## Bond energy and visible gap from a blade test on unequal wafers

A blade of thickness $h$ holds open a crack between a silicon wafer (index 1) of thickness $d_1=$ 200 µm and a borosilicate glass wafer (index 2) of thickness $d_2=$ 700 µm. The crack length $L$ runs from the line where the blade loads the wafers to the crack tip. The bond energy $W$ is the energy needed to separate unit area of the bond; it is not halved between the two new surfaces. The task is to find $W$ from images that show less than the full crack.

### Forward model

Each wafer is a linear elastic beam, clamped at the crack tip and loaded at the blade by a force $P$ per unit width. Slopes are small, shear deformation is left out, and $E_i$ is the bending modulus. Let $x$ be the distance from the tip towards the blade. With the bending stiffness $E_id_i^3/12$ per unit width, the deflection obeys

$$\frac{E_id_i^3}{12}\,w_i''=P(L-x),\qquad w_i(0)=w_i'(0)=0,$$

so that

$$w_i(x)=\frac{2P\,x^2(3L-x)}{E_id_i^3}.$$

The two deflections at $x=L$ add up to $h$. With $B_i=E_id_i^3$ and

$$S=\frac{B_1B_2}{B_1+B_2},$$

this gives $h=4PL^3/S$. The stored elastic energy per unit width is

$$U=\tfrac12Ph=\frac{h^2S}{8L^3}.$$

The blade is at rest and does no work while the crack grows, so the energy release rate is

$$G=-\left(\frac{\partial U}{\partial L}\right)_h=\frac{3h^2}{8L^4}\,\frac{E_1d_1^3E_2d_2^3}{E_1d_1^3+E_2d_2^3}.$$

For equal wafers $S=Ed^3/2$, and $G=3Ed^3h^2/(16L^4)$.

Since $G$ falls as $L$ grows, an advancing crack slows its own supply of energy. The model takes it to stop where $G=W$, which gives

$$L=a\sqrt h,\qquad a=\left(\frac{3S}{8W}\right)^{1/4}.$$

**What the image shows.** The gap at distance $x$ from the tip is $g=w_1+w_2$. Eliminating $P$ and using $L^2=a^2h$,

$$g(x)=\frac{h\,x^2(3L-x)}{2L^3}=\frac{3x^2}{2a^2}\left(1-\frac{x}{3L}\right).$$

Suppose that the image reveals the crack where the gap is at least $g_v$. To leading order in $x/L$ the profile near the tip does not depend on $h$. The visible length $\ell$ is then short of $L$ by the same amount for every blade:

$$\ell=a\sqrt h-c,\qquad c=a\sqrt{\frac{2g_v}{3}}.$$

A straight line through $\ell$ against $\sqrt h$ therefore yields both unknowns, $W$ and $g_v$.

### Elastic data

The silicon wafer has a (001) surface, and the crack runs along [110]. The wafers are wide, so strain across the width is zero, and the stress normal to the wafer vanishes. The stiffness along [110] at zero transverse strain is $(C_{11}+C_{12}+2C_{44})/2$. The condition of zero normal stress sets the normal strain to $-C_{12}/C_{11}$ times the axial strain. Hence

$$E_1=\frac{C_{11}+C_{12}+2C_{44}}{2}-\frac{C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $E_1=$ 170 GPa. The glass is represented by a model plate with an assumed bending modulus $E_2=$ 65 GPa, so the results below belong to this model. Then $B_1=$ 1.36 N m, $B_2=$ 22.3 N m and $S=$ 1.28 N m.

### Readings

The following readings were made for this exercise and rounded to two decimals of a millimetre. Their errors are independent, with zero mean and standard deviation $\sigma=$ 0.02 mm. The blade thicknesses are taken as exact. The last column is the apparent bond energy $3h^2S/(8\ell^4)$, obtained by inserting $\ell$ in place of $L$.

| $h$ (µm) | $\ell$ (mm) | apparent bond energy (J/m²) |
|---|---|---|
| 50 | 5.40 | 1.41 |
| 80 | 6.89 | 1.36 |
| 120 | 8.53 | 1.30 |
| 160 | 9.94 | 1.26 |
| 200 | 11.12 | 1.25 |

The apparent value falls from each blade to the next thicker one. The model accounts for this trend: the apparent value equals $W(1+c/\ell)^4$, and the factor approaches one as $\ell$ grows.

### Inference

Let $u_i=\sqrt{h_i}$, let bars denote means over the $n=5$ readings, and let $D=\sum_i(u_i-\bar u)^2$. Minimising $\sum_i(\ell_i-au_i+c)^2$ gives

$$a=\frac{1}{D}\sum_i(u_i-\bar u)\,\ell_i,\qquad c=a\bar u-\bar\ell .$$

The readings yield $a=$ 25.7 mm$^{1/2}$ and $c=$ 0.354 mm. The sum of squared residuals divided by $\sigma^2$ is 3.1; its expected value for the stated errors is $n-2=3$.

Inverting the definitions of $a$ and $c$,

$$W=\frac{3S}{8a^4},\qquad g_v=\frac32\left(\frac ca\right)^2,$$

which gives $W=$ 1.10 J/m² and $g_v=$ 0.285 µm. Every apparent value in the table exceeds this $W$. The elastic constants do not enter $g_v$, because it depends on the fitted line alone.

The apparent bond energy is plotted against the visible length $\ell$, for the five readings and for the model $W(1+c/\ell)^4$ with $W=$ 1.10 J/m² and $c=$ 0.354 mm held fixed. The readings follow the falling curve, which approaches the level $W$ from above and still lies visibly above it at the longest length shown.

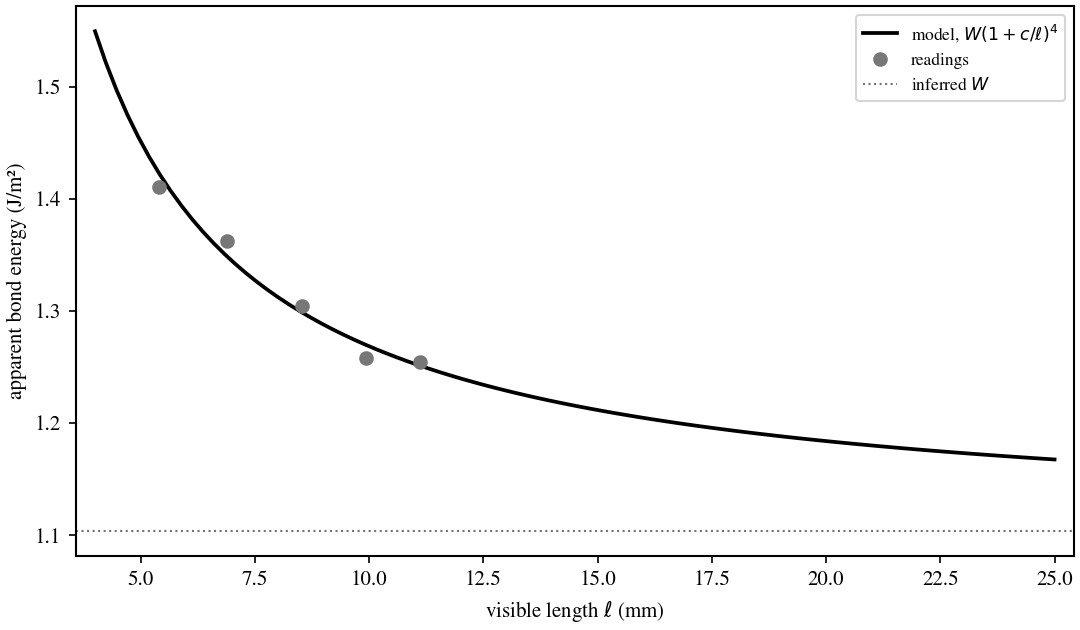

**Check of the constant offset.** With the cubic term kept, the offset $x$ solves $x^2[1-x/(3L)]=c^2$. To first order in $c/L$ its solution is $x=c+c^2/(6L)$. The correction is largest for the shortest crack, where it is 0.0036 mm. This is below $\sigma$, so the constant offset is kept.

### How the errors carry through

A change $\delta\ell_i$ in the readings changes the slope by $\delta a=\sum_i(u_i-\bar u)\,\delta\ell_i/D$. Independence of the readings gives

$$\sigma_a^2=\frac{\sigma^2}{D}.$$

The errors $\delta a$ and $\delta\bar\ell$ are uncorrelated, because $\sum_i(u_i-\bar u)=0$. From $\delta c=\bar u\,\delta a-\delta\bar\ell$ it follows that

$$\sigma_c^2=\sigma^2\left(\frac1n+\frac{\bar u^2}{D}\right).$$

Thus $\sigma_c=$ 0.039 mm. The errors of $a$ and $c$ are correlated, so those of $g_v$ must be found from the ratio $q=c/a$:

$$\delta q=\frac{\delta c-q\,\delta a}{a}=\frac{(\bar u-q)\,\delta a-\delta\bar\ell}{a},$$

$$\sigma_q^2=\frac{\sigma^2}{a^2}\left[\frac1n+\frac{(\bar u-q)^2}{D}\right],\qquad \frac{\sigma_{g_v}}{g_v}=\frac{2\sigma_q}{q}.$$

The relative error of $g_v$ is 21 %.

The bond energy also inherits errors from $S$. Differentiating $\ln S$ gives

$$\frac{\delta S}{S}=\frac{B_2}{B_1+B_2}\frac{\delta B_1}{B_1}+\frac{B_1}{B_1+B_2}\frac{\delta B_2}{B_2}.$$

The more compliant wafer thus has the larger weight. Let the silicon thickness have standard error $\sigma_{d_1}=$ 2 µm, and let the assumed glass modulus have an assumed standard error $\sigma_{E_2}=$ 5 GPa. The values of $E_1$ and $d_2$ are held fixed. For independent errors, to first order,

$$\left(\frac{\sigma_W}{W}\right)^2=\left(\frac{4\sigma_a}{a}\right)^2+\left(\frac{3B_2}{B_1+B_2}\frac{\sigma_{d_1}}{d_1}\right)^2+\left(\frac{B_1}{B_1+B_2}\frac{\sigma_{E_2}}{E_2}\right)^2 .$$

| Source | contribution to $\sigma_W/W$ (%) |
|---|---|
| crack readings | 1.74 |
| silicon thickness | 2.83 |
| glass modulus | 0.441 |
| combined | 3.35 |

The silicon thickness contributes most: it enters as a cube, and the silicon carries the larger weight in $S$. The glass modulus contributes least, since its relative error is multiplied by $B_1/(B_1+B_2)=$ 0.0574.

The inferred parameters, with one standard error, are

$$W=(1.10\pm 0.04)\ \mathrm{J/m^2},\qquad g_v=(0.29\pm 0.06)\ \mathrm{\mu m}.$$